# The Fejér bound on the electrical self-bias

A capacitive discharge between two equivalent electrodes can carry a dc self-bias when its driving voltage contains several harmonics. The bias is fixed by the two extrema of the voltage waveform, and a waveform of zero mean with $N$ harmonics cannot have arbitrarily unequal extrema. This section derives the resulting bound and finds every waveform that reaches it.

## Premises and conventions

The generator supplies a periodic voltage with the $N$ consecutive harmonics of the angular frequency $\omega$. With the phase $\tau=\omega t$,

$$
f(\tau)=\sum_{k=1}^{N}V_k\cos(k\tau+\theta_k),\qquad V_k\ge 0,\qquad V=\sum_{k=1}^{N}V_k>0 .
$$

The total voltage amplitude $V$ is the sum of the harmonic amplitudes. The extrema of $f$ are written

$$
M=\max_\tau f(\tau),\qquad m=-\min_\tau f(\tau).
$$

Since $f$ has zero mean and does not vanish identically, both $M$ and $m$ are positive.

A blocking capacitor adds a constant voltage $\eta$, the self-bias, and its rf voltage is set to zero. The potential of the powered electrode relative to the grounded one is therefore

$$
u(\tau)=f(\tau)+\eta .
$$

The discharge is described by the following premises.

1. The plasma bulk is neutral and has no voltage drop. Each sheath consists of an electron-free layer between its electrode and a sharp electron edge.
2. The ions are positive and singly charged. Their total density $n(z)>0$, with $z$ the distance from the nearer electrode, is constant during the rf period.
3. The reactor is symmetric: the electrode areas are equal, and the same function $n(z)$ holds in both sheaths.
4. The net positive charge in the gap is constant during the period.
5. Each sheath collapses at least once per period, that is, its electron edge reaches the electrode.

## From the sheaths to the bias

Let the electron edge of one sheath stand at $z=s$. The positive charge per area in this sheath is

$$
q(s)=e\int_0^s n(z)\,dz .
$$

The field vanishes at the edge. By Gauss's law, the field component directed towards the electrode is

$$
E(z)=\frac{e}{\varepsilon_0}\int_z^s n(z')\,dz' .
$$

Integration over the sheath gives the voltage by which the bulk lies above the electrode. Exchanging the order of integration yields

$$
\varphi(s)=\int_0^sE(z)\,dz=\frac{e}{\varepsilon_0}\int_0^s z'n(z')\,dz' .
$$

Hence $dq=e\,n(s)\,ds$ and $d\varphi=e\,s\,n(s)\,ds/\varepsilon_0$, so that

$$
\frac{d\varphi}{dq}=\frac{s}{\varepsilon_0}>0\qquad (s>0).
$$

The sheath voltage is thus a strictly increasing function $\varphi=\Phi(q)$ with $\Phi(0)=0$. By premise 3 the function $\Phi$ is the same for both sheaths.

Let the subscripts p and g denote the powered and the grounded sheath. The bulk is neutral, so premise 4 states that

$$
q_{\rm p}(\tau)+q_{\rm g}(\tau)=Q
$$

with a constant $Q$. Relative to ground, the bulk has the potential $\Phi(q_{\rm g})$, and the powered electrode lies lower than the bulk by $\Phi(q_{\rm p})$. Therefore

$$
f(\tau)+\eta=\Phi(Q-q_{\rm p})-\Phi(q_{\rm p}).
$$

The right-hand side decreases strictly as $q_{\rm p}$ grows. Both sheath charges are non-negative, so $0\le q_{\rm p}\le Q$. By premise 5 both ends of this interval are reached: $q_{\rm p}=0$ when the powered sheath collapses, and $q_{\rm p}=Q$ when the grounded sheath collapses. The first case gives the maximum of the electrode potential, the second its minimum:

$$
M+\eta=\Phi(Q),\qquad -m+\eta=-\Phi(Q).
$$

Adding and subtracting these equations gives

$$
\boxed{\eta=-\frac{M-m}{2}},\qquad \Phi(Q)=\frac{M+m}{2}.
$$

The ion profile has dropped out of the bias. It determines the charge $Q$ that belongs to the peak sheath voltage $\Phi(Q)$, but not this voltage itself.

The time average of the voltage balance supplies a second reading of $\eta$. Because $\langle f\rangle=0$,

$$
\eta=\langle\varphi_{\rm g}\rangle-\langle\varphi_{\rm p}\rangle .
$$

A negative bias therefore means that the mean voltage of the powered sheath exceeds that of the grounded sheath by $|\eta|$.

## How unequal can the extrema be?

The problem is now one about trigonometric polynomials. Introduce the $N+1$ equally spaced phases

$$
\tau_j=\frac{2\pi j}{N+1},\qquad j=0,1,\ldots,N .
$$

For an integer $k$ that is not a multiple of $N+1$, the number $r=e^{2\pi ik/(N+1)}$ differs from 1, while $r^{N+1}=1$. The geometric sum then gives

$$
\sum_{j=0}^{N}e^{ik\tau_j}=\frac{r^{N+1}-1}{r-1}=0 .
$$

If $k$ is a multiple of $N+1$, every term equals 1 and the sum is $N+1$.

The harmonics in $f$ have $1\le k\le N$, and none of these indexes is a multiple of $N+1$. For any starting phase $\tau_*$,

$$
\sum_{j=0}^{N}f(\tau_*+\tau_j)
=\operatorname{Re}\sum_{k=1}^{N}V_ke^{i(k\tau_*+\theta_k)}\sum_{j=0}^{N}e^{ik\tau_j}=0 .
$$

Choose $\tau_*$ at a maximum of $f$, so that $f(\tau_*)=M$. Separating the term $j=0$ gives

$$
M=-\sum_{j=1}^{N}f(\tau_*+\tau_j)\le Nm,
$$

because $-f\le m$ at every phase. The same argument applied to $-f$, which contains the same harmonics, exchanges $M$ and $m$. Thus

$$
\boxed{M\le Nm,\qquad m\le NM.}
$$

This is Fejér's inequality in the form needed here: one extremum can exceed the other in magnitude by at most the factor $N$.

## The bound

Each cosine lies between $-1$ and $1$, so $M\le V$ and $m\le V$. Consider first $M\ge m$, for which $\eta\le0$. Fejér's inequality gives $m\ge M/N$, and therefore

$$
M-m\le M\left(1-\frac1N\right)\le V\left(1-\frac1N\right).
$$

For $m\ge M$ the same steps apply with $M$ and $m$ exchanged. With $|\eta|=|M-m|/2$ the result is

$$
\boxed{|\eta|\le\frac V2\left(1-\frac1N\right).}
$$

For $N=1$ the right-hand side is zero, so a single harmonic produces no bias under these premises.

The two inequalities also give a bound in terms of the peak-to-peak voltage $V_{\rm pp}=M+m$. For $M\ge m$ the ratio $\rho=M/m$ lies between 1 and $N$, and $(\rho-1)/(\rho+1)$ increases with $\rho$. Hence

$$
\frac{|\eta|}{V_{\rm pp}}=\frac12\,\frac{\rho-1}{\rho+1}\le\frac12\,\frac{N-1}{N+1}.
$$

The case $m\ge M$ follows by exchanging the two extrema.

## The amplitudes required for equality

Let $N\ge2$ and suppose that the bound on $|\eta|$ is reached with $\eta<0$. Both inequalities in the chain for $M-m$ must then be equalities, so

$$
M=V,\qquad m=\frac VN .
$$

The first condition fixes the phases. At the maximum $\tau_*$,

$$
\sum_{k=1}^{N}V_k\cos(k\tau_*+\theta_k)=\sum_{k=1}^{N}V_k ,
$$

and every cosine with $V_k>0$ must equal 1. Measuring the phase from $\tau_*$ brings the waveform into the form

$$
f(\tau)=\sum_{k=1}^{N}V_k\cos k\tau .
$$

The second condition fixes the amplitudes. Equality in $M\le Nm$ requires $f(\tau_j)=-m$ for each $j=1,\ldots,N$. These phases are minima of $f$, while $\tau_0=0$ is its maximum. Consequently

$$
f(\tau_0)=V,\qquad f(\tau_j)=-\frac VN\quad(j=1,\ldots,N),\qquad
f'(\tau_j)=0\quad(j=0,\ldots,N).
$$

To extract the amplitudes, write products of cosines or sines as

$$
\cos l\tau\cos k\tau=\tfrac12[\cos(l-k)\tau+\cos(l+k)\tau],
$$

$$
\sin l\tau\sin k\tau=\tfrac12[\cos(l-k)\tau-\cos(l+k)\tau].
$$

For $1\le k,l\le N$, the difference $l-k$ is a multiple of $N+1$ only if $l=k$, and the sum $l+k$ is one only if $l+k=N+1$. With $k'=N+1-k$, the sums over the phases are

$$
\sum_{j=0}^{N}\cos l\tau_j\cos k\tau_j=\frac{N+1}{2}\left(\delta_{lk}+\delta_{lk'}\right),
$$

$$
\sum_{j=0}^{N}\sin l\tau_j\sin k\tau_j=\frac{N+1}{2}\left(\delta_{lk}-\delta_{lk'}\right).
$$

Multiply the values $f(\tau_j)$ by $\cos k\tau_j$ and sum. The cosine relation gives the left-hand side below, and the known values of $f$ give the right-hand side:

$$
\frac{N+1}{2}(V_k+V_{k'})
=V-\frac VN\sum_{j=1}^{N}\cos k\tau_j .
$$

The complete sum of $\cos k\tau_j$ from $j=0$ to $N$ vanishes and its first term is 1. The remaining sum is therefore $-1$, which leads to

$$
V_k+V_{k'}=\frac{2}{N}\,V .
$$

The derivative is $f'(\tau)=-\sum_l lV_l\sin l\tau$. Multiplying $f'(\tau_j)=0$ by $\sin k\tau_j$ and summing gives

$$
kV_k-k'V_{k'}=0 .
$$

Insert $V_{k'}=kV_k/k'$ into the sum relation and use $k+k'=N+1$:

$$
V_k\,\frac{k+k'}{k'}=\frac{2}{N}\,V
\quad\Longrightarrow\quad
\boxed{V_k=\frac{2(N+1-k)}{N(N+1)}\,V.}
$$

If $k=k'$, the derivative relation is empty, but the sum relation alone gives $V_k=V/N$, in agreement with this formula. The amplitudes thus decrease linearly with the harmonic number.

## Proof that the bound is reached

The preceding conditions are necessary. It remains to show that the waveform they select has the required extrema at all phases, not merely the required values at the phases $\tau_j$.

Consider the non-negative function

$$
F_N(\tau)=\frac1{N+1}\left|\sum_{r=0}^{N}e^{ir\tau}\right|^2 .
$$

In the expanded square, the exponential $e^{ik\tau}$ arises from all pairs of indexes whose difference is $k$. There are $N+1-|k|$ such pairs. Combining $k$ with $-k$ gives

$$
F_N(\tau)=1+2\sum_{k=1}^{N}\frac{N+1-k}{N+1}\cos k\tau .
$$

Summing the geometric series instead gives

$$
F_N(\tau)=\frac1{N+1}\left[\frac{\sin\big((N+1)\tau/2\big)}{\sin(\tau/2)}\right]^2,
$$

with its limiting value at $\tau=0$. This is the Fejér kernel. Comparison of its cosine series with the amplitudes found above shows that

$$
f(\tau)=\frac VN\left[F_N(\tau)-1\right].
$$

Since $F_N\ge0$, the waveform obeys $f\ge-V/N$. The kernel vanishes at $\tau_1,\ldots,\tau_N$, so this lower limit is reached and $m=V/N$.

At $\tau=0$ all cosines equal 1. The sum of the amplitudes is

$$
\sum_{k=1}^{N}V_k=V\,\frac{2}{N(N+1)}\sum_{k=1}^{N}(N+1-k)
=V\,\frac{2}{N(N+1)}\,\frac{N(N+1)}2=V ,
$$

which gives $M=V$. The self-bias is consequently

$$
\eta=-\frac12\left(V-\frac VN\right)=-\frac V2\left(1-\frac1N\right),
$$

and the bound is reached. The same waveform has $M=Nm$, so it also reaches the bound relative to the peak-to-peak voltage.

A shift of the time origin leaves $M$ and $m$ unchanged. Reversing the sign of $f$ exchanges them and reverses the bias. Since the case $\eta>0$ reduces to the case $\eta<0$ under this reversal, the complete set of optimal waveforms for $N\ge2$ is

$$
f_{\rm opt}(\tau)=\pm V\,\frac{2}{N(N+1)}\sum_{k=1}^{N}(N+1-k)\cos k(\tau-\tau_*),
$$

with an arbitrary phase $\tau_*$. The upper sign gives the negative bias and the lower sign the positive one.

For the upper sign, the powered sheath collapses once per period, at the voltage maximum. The grounded sheath collapses $N$ times, at the equally deep minima.

## Illustration: three harmonics in hydrogen

Consider a symmetric model reactor filled with hydrogen, with positive, singly charged hydrogen ions and the premises above. The fundamental frequency is 13.56 MHz, the waveform contains $N=3$ harmonics, and the total voltage amplitude is 300 V. The optimal in-phase cosines have these amplitudes:

| Harmonic $k$ | Frequency (MHz) | Amplitude formula | Amplitude (V) |
|---|---:|---:|---:|
| 1 | 13.56 | $V/2$ | 150 |
| 2 | 27.12 | $V/3$ | 100 |
| 3 | 40.68 | $V/6$ | 50 |

The maximum of the generator voltage is $M=V$, or 300 V, and the depth of its minima is $m=V/3$, or 100 V. The self-bias follows as

$$
\eta=-\frac{M-m}{2}=-\frac V3,
$$

which equals −100 V. The peak voltage of either sheath is $\Phi(Q)=(M+m)/2=(V+V/3)/2$, or 200 V.

The rf period is 73.7 ns. Measured from the voltage maximum, the grounded sheath collapses after one quarter, one half and three quarters of the period, at 18.4 ns, 36.9 ns and 55.3 ns.

The individual mean sheath voltages require an ion profile. For an assumed uniform density, $\Phi(q)$ is proportional to $q^2$. With $\hat\Phi=\Phi(Q)$, the voltage balance becomes

$$
u=\hat\Phi\left[\left(1-\frac{q_{\rm p}}Q\right)^2-\left(\frac{q_{\rm p}}Q\right)^2\right]
=\hat\Phi\left(1-\frac{2q_{\rm p}}Q\right).
$$

Solving for $q_{\rm p}$ gives $\varphi_{\rm p}=\hat\Phi(1-u/\hat\Phi)^2/4$, and the balance $\varphi_{\rm g}=\varphi_{\rm p}+u$ gives $\varphi_{\rm g}=\hat\Phi(1+u/\hat\Phi)^2/4$. Because $\langle f\rangle=0$ and $\langle f^2\rangle=\sum_kV_k^2/2$, the averages are

$$
\langle\varphi_{\rm p,g}\rangle=\frac{\hat\Phi}{4}\left[\left(1\mp\frac{\eta}{\hat\Phi}\right)^2+\frac{1}{2\hat\Phi^2}\sum_{k=1}^{3}V_k^2\right],
$$

with the upper sign for the powered sheath. They equal 134 V at the powered and 34.4 V at the grounded electrode. Their difference is $|\eta|$, as the averaged voltage balance requires.

For comparison, distribute the same total amplitude equally over three in-phase cosines. With $c=\cos\tau$, this waveform is

$$
f_{\rm eq}=\frac V3\left(4c^3+2c^2-2c-1\right).
$$

Its interior minimum satisfies $6c^2+2c-1=0$ with positive second derivative, hence $c=(\sqrt7-1)/6$. The voltage there is −132 V, lower than the value $-V/3$ at the endpoint $c=-1$. The maximum remains $V$, and the bias is −84.2 V. The linearly decreasing amplitudes thus raise the magnitude of the bias from 84.2 V to 100 V at the same total voltage amplitude.

The larger bias comes entirely from the shallower minima, since both waveforms have the same maximum $V$. The figure shows this over one period of the generator voltage for the two sets of three in-phase cosines, with $V$ fixed at 300 V. The optimal waveform touches the level $-V/3$ at three equally deep minima, whereas the one with equal amplitudes falls below it in two of its three minima.

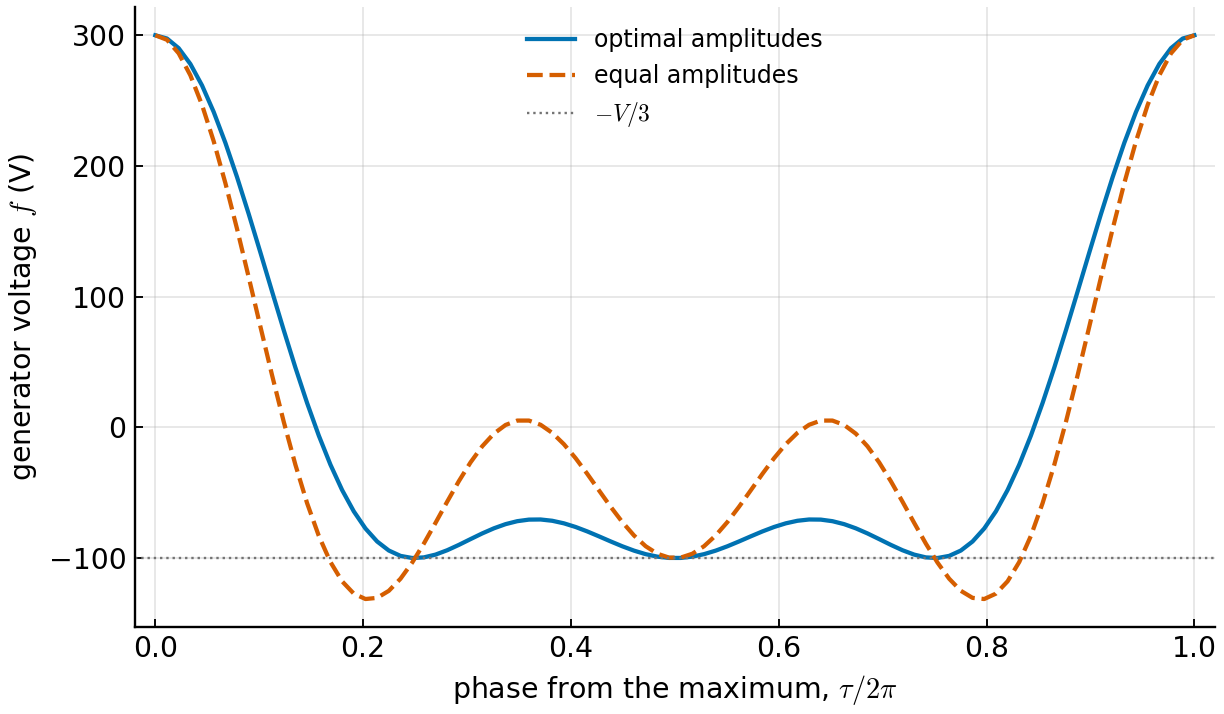

